Sputter yield of a linear collision cascade

1. Conventions and premises

I want the mean number Y of target atoms ejected per incident ion. The ion has mass M₁ and energy E. The target consists of one kind of atom, of mass M₂ and number density N. Depth x is measured into the target from the surface x = 0. The direction of a moving atom is given by its angle θ to the outward normal, with μ = cos θ. Collisions are classical and nonrelativistic, and every distribution is a mean over many ions.

P1. Amorphous target. The atoms are placed at random, so a particle travelling a path dl makes on average N dσ dl collisions of a kind that has cross section dσ.

P2. Linear cascade. Every collision is an elastic two-body collision between a moving particle and an atom at rest. No energy goes to electrons, and no binding energy is spent in setting an atom in motion inside the target. Cascades started by different atoms therefore add.

P3. Two stages. The ion and the energetic recoils form a fast stage. It hands the ion's energy to a slow stage as kinetic energy of target atoms, which I call sources. F_D(x) dx is the energy handed over between x and x + dx, per ion and summed over lateral position; F_D is the nuclear energy deposited per unit depth. The yield counts atoms of the slow stage.

P4. Slow collisions. An atom of the slow stage with energy ε transfers an energy between T and T + dT with the cross section

dσ = C₀ dT/T,  0 < T ≤ ε,  (1)

where the constant C₀ is an area. This is the m = 0 member of the family dσ = C ε^(−m) T^(−1−m) dT.

P5. Uniform, isotropic sources. In calculating the motion of slow atoms at x = 0, I give the sources at all depths the density and the energy distribution that they have at x = 0, and I take their initial directions to be isotropic.

P6. Planar barrier. The cascade develops as in an unbounded medium, in which x = 0 is a reference plane. Each outward crossing of this plane is tested against a potential step of height U₀ that acts along the normal. Crossings that clear the step count towards Y and have no effect back on the cascade.

P7. Energetic sources. For the initial energy E₀ of the sources I take the limit U₀/E₀ → 0. I keep E₀ finite until the end of section 6.

P8. Fast collisions. Ion–atom and atom–atom collisions of the fast stage follow the power-law family of P4 with a common exponent m, 0 < m < 1, each with its own constant. I define the depth profile F_D by continuing this stage down to zero energy, and take the profile to be continuous at x = 0.

2. One slow collision

With t = T/ε, equation (1) reads dσ = C₀ dt/t for 0 < t ≤ 1, independent of the energy. The total cross section diverges at small t, but each integral below carries a weight that removes the divergence. The first is the stopping cross section,

∫ T dσ = C₀ ε ∫₀¹ dt = C₀ ε.

By P1 the mean energy of a given atom then falls along its path l as exp(−N C₀ l). The length scale of the slow stage is thus 1/(N C₀).

The masses in a slow collision are equal. Let one of the two outgoing atoms carry the fraction f of the incoming energy. In units of the incoming momentum the outgoing momenta have magnitudes √f and √(1 − f), and the law of cosines gives the first atom a direction cosine

[1 + f − (1 − f)]/(2√f) = √f

with respect to the incoming direction. The azimuth is random, so each collision multiplies the mean direction vector by √f. Along a chain of collisions leading from E₀ to ε the fractions f multiply to ε/E₀. The mean cosine between an atom of energy ε and its source is therefore √(ε/E₀). The mean direction of a cascade is lost as ε/E₀ → 0, even before I average over source directions as P5 prescribes.

3. Energy balance of one cascade

I follow one source of energy E₀ and all the atoms it sets in motion. Let L(ε) dε be the total path that these atoms, the source included, travel with energies between ε and ε + dε. By P1 and (1), the mean number of collisions with incoming energy in dE′ and transferred fraction in dt is

N L(E′) dE′ C₀ dt/t.

Now I fix a level ε < E₀ and count the energy that passes from atoms above this level to atoms below it. Neither outgoing atom has more energy than the incoming one, so energy that has passed below the level does not return. At most E₀/ε atoms are above the level at one time, and each of them slows down. By P2 nothing is lost on the way. The total energy passing the level is therefore E₀.

Consider a collision with incoming energy E′ > ε, and put w = ε/E′. The struck atom receives tE′, which is below the level if t < w. The incoming atom keeps (1 − t)E′, which is below the level if t > 1 − w. The energy carried below the level, weighted with the cross section, is

C₀ E′ [ ∫ from 0 to w of t dt/t + ∫ from 1−w to 1 of (1 − t) dt/t ]
= C₀ E′ [ w − ln(1 − w) − w ]
= −C₀ E′ ln(1 − w).

Summing over all collisions above the level, I obtain an integral equation for L:

N C₀ ∫ from ε to E₀ of L(E′) E′ [−ln(1 − ε/E′)] dE′ = E₀.  (2)

The kernel depends on the ratio of the two energies, so I change to a logarithmic variable and a dimensionless unknown,

z = ln(E₀/ε),  g(z) = N C₀ ε² L(ε)/E₀.  (3)

With z′ = ln(E₀/E′) I have |dE′| = E′ dz′ and ε/E′ = e^(−(z − z′)). Equation (2) becomes the convolution

∫ from 0 to z of g(z′) h(z − z′) dz′ = 1,  h(z) = −ln(1 − e^(−z)),  (4)

for all z > 0.

4. Solution for the path-length spectrum

I use the Laplace transform ĝ(s) = ∫₀^∞ e^(−sz) g(z) dz. Expanding the logarithm gives h(z) = Σ e^(−nz)/n, where sums over n run from 1 to ∞. The terms are positive, so I may transform them one by one:

ĥ(s) = Σ 1/[n(n + s)].

By the convolution theorem, (4) becomes ĝ ĥ = 1/s. Hence

ĝ(s) = 1/H(s),  H(s) = Σ [1/n − 1/(n + s)] = ψ(1 + s) − ψ(1),  (5)

where ψ is the digamma function. To invert this I need the zeros of H. From the series,

Im H(s) = (Im s) Σ 1/|n + s|²,  H′(s) = Σ 1/(n + s)².

The first relation shows that all zeros are real. The second shows that H increases along the real axis between its poles, which lie at s = −1, −2, … . In each interval between neighbouring poles H runs from −∞ to +∞ and has one simple zero. To the right of s = −1 there is one more, at s = 0. I write the zeros as s = −p_k, with

p₀ = 0,  k < p_k < k + 1 for k ≥ 1.

The residues of 1/H at these points are r_k = 1/H′(−p_k), all positive. The first is

r₀ = 1/(Σ 1/n²) = 6/π².  (6)

For k ≥ 1 the sum H′(−p_k) contains the term 1/(p_k − k)² > 1, so r_k < 1. Solving H(−p) = 0 between 1 and 2 gives p₁ = 1.567 and r₁ = 0.106.

I close the inversion contour to the left along circles |s| = j with integer j. On their left halves the real part of cot(πs) stays bounded. The reflection formula ψ(1 + s) = ψ(−s) − π cot(πs), together with the logarithmic growth of ψ in the right half-plane, then shows that |H| grows at least like ln j. By Jordan's lemma the arcs contribute nothing for z > 0, and the residue theorem gives

g(z) = 6/π² + Σ over k ≥ 1 of r_k e^(−p_k z).  (7)

Since r_k < 1 and p_k > k, the last sum is less than the geometric series 1/(e^z − 1), which vanishes as z → ∞. Returning to L with (3), I find for ε/E₀ → 0

L(ε) = (6/π²) E₀/(N C₀ ε²).  (8)

In this limit the path-length spectrum is proportional to the source energy. This is why the deposited energy, and no further property of the sources, will fix the yield.

5. From path length to crossings of the surface

For the moment let all sources have the same energy E₀. By P3 and P5 there are F_D(0)/E₀ of them per unit depth and per ion. Consider a thin slab of thickness dx at x = 0. The source density is uniform, so the path laid down in the slab by all cascades equals the total path of the cascades that start in it. The sources are isotropic and the medium has no preferred direction, so this path is spread evenly over solid angle. The path in the slab with energy in dε and direction in dΩ is thus

[F_D(0)/E₀] dx L(ε) dε dΩ/(4π).

An atom that crosses the slab outwards with direction cosine μ travels a distance dx/μ in it. Dividing by this distance gives the number of outward crossings per ion. With (3) it is

d²J = [F_D(0)/(N C₀)] g(z) (dε/ε²) μ dΩ/(4π),  0 < μ ≤ 1.  (9)

6. The barrier and the yield

The step of P6 leaves the momentum parallel to the surface unchanged and takes U₀ from the energy of normal motion, εμ². An atom escapes if

εμ² > U₀.  (10)

This requires ε > U₀ and μ > √(U₀/ε). With dΩ = 2π dμ, the angular integral over the escape cone is

∫ μ dΩ/(4π) = (1/2) ∫ from √(U₀/ε) to 1 of μ dμ = (1/4)(1 − U₀/ε).

No atom has more energy than its source, so (9) gives

Y = [F_D(0)/(4 N C₀)] ∫ from U₀ to E₀ of g(z) (1 − U₀/ε) dε/ε².

I substitute ε = U₀ e^y and put ζ = ln(E₀/U₀). Then z = ζ − y and dε/ε² = e^(−y) dy/U₀, so that

Y = F_D(0) B(ζ)/(4 N C₀ U₀),
B(ζ) = ∫ from 0 to ζ of g(ζ − y) [e^(−y) − e^(−2y)] dy.  (11)

This is again a convolution. The bracket has the transform 1/(s + 1) − 1/(s + 2) = 1/[(s + 1)(s + 2)], so by (5) the transform of B is

1/[(s + 1)(s + 2) H(s)].

The points s = −1 and s = −2 are not poles of this function, because H has poles there. The remaining singularities are the zeros of H, and the contour of section 4 gives

B(ζ) = Σ over k ≥ 0 of r_k e^(−p_k ζ)/[(p_k − 1)(p_k − 2)].

The term k = 0 is r₀/2 = 3/π². I take it out as a factor and write u = U₀/E₀ = e^(−ζ):

Y = 3 F_D(0) Q(u)/(4π² N C₀ U₀),
Q(u) = 1 + Σ over k ≥ 1 of c_k u^(p_k),
c_k = (π²/3) r_k/[(p_k − 1)(p_k − 2)].  (12)

The signs of the coefficients allow me to bound Q. Since 1 < p₁ < 2, c₁ is negative; its value is c₁ = −1.42. All later coefficients are positive and fall at least as fast as 1/k², so the series converges uniformly for 0 ≤ u ≤ 1. At u = 1 the integral in (11) has zero length, so Q(1) = 0. The coefficients with k ≥ 2 therefore add up to |c₁| − 1. For these terms u^(p_k) ≤ u^(p₁), so their sum lies between 0 and (|c₁| − 1) u^(p₁). It follows that

1 − |c₁| u^(p₁) ≤ Q(u) ≤ 1 − u^(p₁).  (13)

If the sources have a distribution of energies, their contributions add by P2. Q is then replaced by its mean, weighted with the energy that the sources carry, with Q = 0 for sources below U₀. In the limit P7, (13) gives Q → 1, and I arrive at Sigmund's yield formula,

Y = Λ F_D(0),  Λ = 3/(4π² N C₀ U₀).  (14)

The factor Λ is a length divided by an energy and contains no property of the ion. Its coefficient is the product of 6/π² from the cascade spectrum, 1/4 from the outward share of an isotropic flux, and 1/2 from the barrier integral.

The same premises fix the distribution of the ejected atoms. Outside the step an atom has energy ε_out = ε − U₀ and a direction cosine μ_out given by ε_out μ_out² = εμ² − U₀. At fixed energy this implies μ dμ = (ε_out/ε) μ_out dμ_out. Inserting it in (9), with g = 6/π², I get

d²Y = (6/π²) [F_D(0)/(N C₀)] [ε_out/(ε_out + U₀)³] dε_out μ_out dΩ_out/(4π).  (15)

The emission follows a cosine law at every energy. The derivative of the energy factor is (U₀ − 2ε_out)/(ε_out + U₀)⁴, so the spectrum peaks at ε_out = U₀/2. The energy factor integrates to 1/(2U₀) and the angular factor to 1/4, which returns (14).

7. The deposited energy at the surface

It remains to relate F_D(0) to the ion. The largest energy it can transfer in an elastic collision is γE, with γ = 4M₁M₂/(M₁ + M₂)². If C is the ion–atom constant of P8, the nuclear stopping cross section is

S_n(E) = ∫ from 0 to γE of T C E^(−m) T^(−1−m) dT = C γ^(1−m) E^(1−2m)/(1 − m).  (16)

For any fast collision with incoming energy E′, let t now be the transfer divided by its largest value. The cross section is then a constant times E′^(−2m) t^(−1−m) dt, and the scattering angles are set by t and the masses. Multiplying all energies by a factor κ leaves the angles and the energy fractions unchanged, and multiplies every collision rate per unit path by κ^(−2m). The cascade keeps its statistical shape, with all lengths multiplied by κ^(2m). By P1 all lengths also vary as 1/N.

By (16) the length R = E/(N S_n) is proportional to E^(2m)/N, so it scales in just this way. The profile integrates to E by P3, and must therefore have the form

F_D(x) = (E/R) Φ(x/R),

where Φ is a dimensionless function with unit integral. Defining α = Φ(0), I have

F_D(0) = α N S_n(E).  (17)

The scaling shows that α is independent of E and N. It is a function of the quantities that the scaling leaves fixed: the exponent m, the mass ratio, the ratio of the two fast-stage constants and the angle of incidence. Combining (14) and (17),

Y = 3 F_D(0)/(4π² N C₀ U₀) = 3 α S_n(E)/(4π² C₀ U₀).  (18)

This is the result under premises P1 to P8. The density cancels, because the energy deposited per unit depth is proportional to N while the slow-stage length 1/(N C₀) is inversely proportional to it. The yield is inversely proportional to U₀ and varies with the ion energy as E^(1−2m).

8. Illustration: 5 keV Xe⁺ on a model tungsten target

I take xenon ions, with Z₁ = 54 and M₁ = 131.29 amu, at E = 5 keV and normal incidence. The target is an amorphous model metal with the atomic number and mass of tungsten, Z₂ = 74 and M₂ = 183.84 amu. Its other parameters are assumed: N = 60 nm⁻³, U₀ = 9 eV and C₀ = 0.018 nm². For this pair and direction I also assume α = 0.3. The numbers that follow belong to this model and are not data for real tungsten.

For the ion–atom collisions I assume m = 1/3 and a screening length a = 0.008 nm, and I define the model's constant by

C = (π a²/2)(γ E_a²)^m,  E_a = Z₁ Z₂ K e² (M₁ + M₂)/(a M₂).

Here e is the elementary charge and K the Coulomb constant. E_a is the ion energy at which the centre-of-mass energy equals the bare Coulomb energy of the two nuclei at distance a. Equation (16) becomes

S_n = (π a²/2) γE (E_a/E)^(2m)/(1 − m).

The masses give γ = 0.972, and E_a = 1230 keV. Then

S_n = 28.8 eV nm²,
N S_n = 1730 eV/nm,
F_D(0) = α N S_n = 519 eV/nm,
Λ = 0.00782 nm/eV.

The two lengths of the model are 1/(N C₀) = 0.93 nm for the slow stage and R = 2.9 nm for the deposition profile; P5 replaces that profile by its surface value. By (15) the spectrum of ejected atoms peaks at 4.5 eV. For sources of a single assumed energy E₀ = 300 eV, (13) puts the yield between 0.41 and 0.58 per cent below its limiting value. In the limit P7 itself, equation (18) gives

Y = Λ F_D(0) = 4.1 atoms per ion.

How energetic must the sources be for the limit P7 to hold? I plot the model's yield against a single source energy E₀, at fixed F_D(0) = 519 eV/nm and U₀ = 9 eV, using the series (12) up to k = 5 together with the two bounds from (13). The yield falls well short of (18) when E₀ is close to U₀, but rises quickly towards it: at E₀ = 90 eV the shortfall is already at most 3.8 per cent, and beyond that the source energy hardly matters.

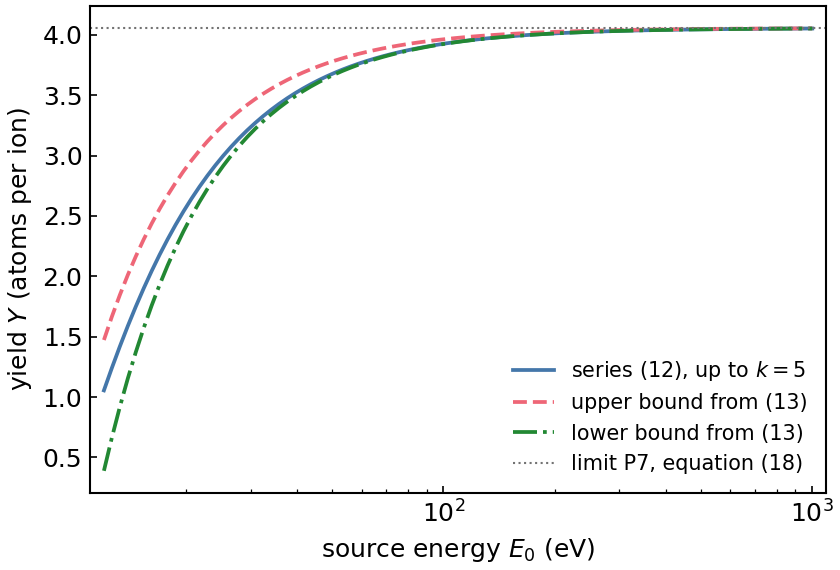

